# A Gouy–Chapman layer, cut at 10 nm

Counterions facing one charged wall, without salt, thin out as $n\propto(x+b)^{-2}$, with half of them within the Gouy–Chapman length $b$. An undoped silicon film holding only classical Boltzmann electrons obeys the same Poisson–Boltzmann equation, but panel (a) adds a second boundary.

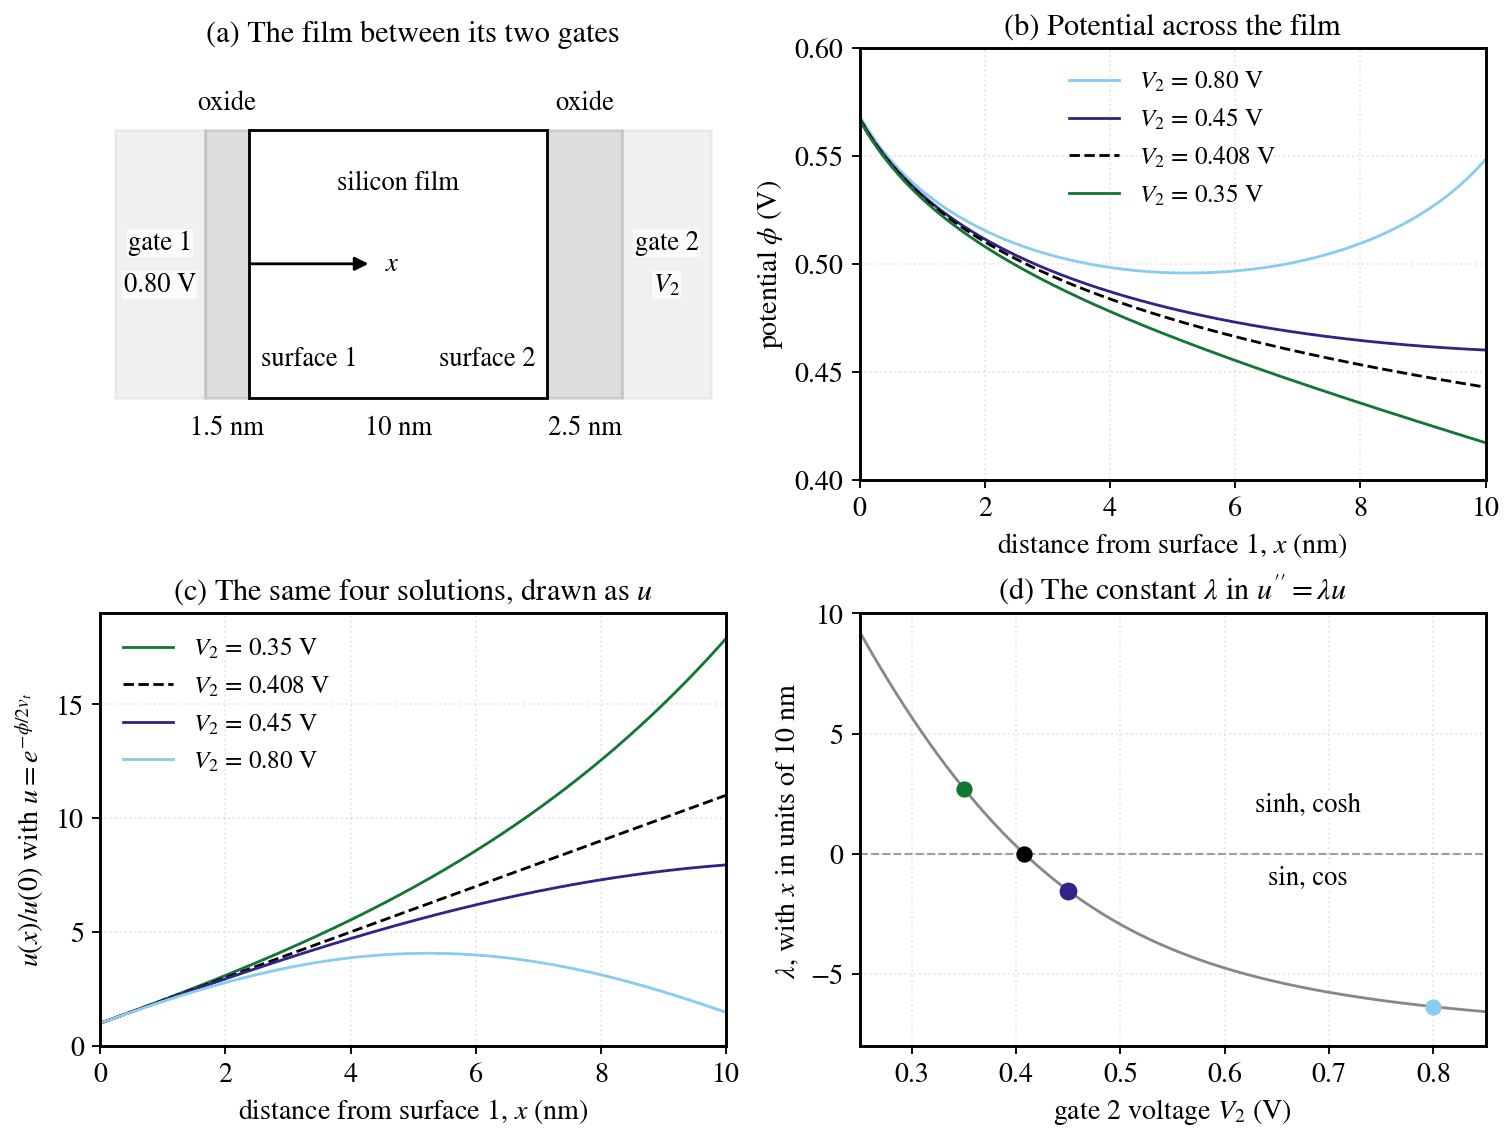

## What carries over

In (b), the dashed potential falls logarithmically. Panel (c) plots $u=e^{-\phi/2v_t}\propto n^{-1/2}$, where $v_t$ is the thermal voltage, and the dashed curve becomes the single-wall law $1+x/b$. Its rise of 10 over 10 nm gives $b\approx1$ nm, a scale on which the omitted quantum confinement matters.

The reciprocal of the dashed line's end height is the fraction of the single-wall charge that would lie beyond surface 2. Gate 2 carries exactly that missing negative charge, so the film's electrons cannot tell that the layer has been cut.

## What changes

Other voltages $V_2$ break this match, and $u''=\lambda u$ bends the line. Panel (d) gives the sign: where $\lambda<0$, the field at surface 2 is weaker than a single-wall tail joined there would need; where $\lambda>0$, it is stronger. The single-wall layer is thus the zero crossing between the trigonometric and hyperbolic films.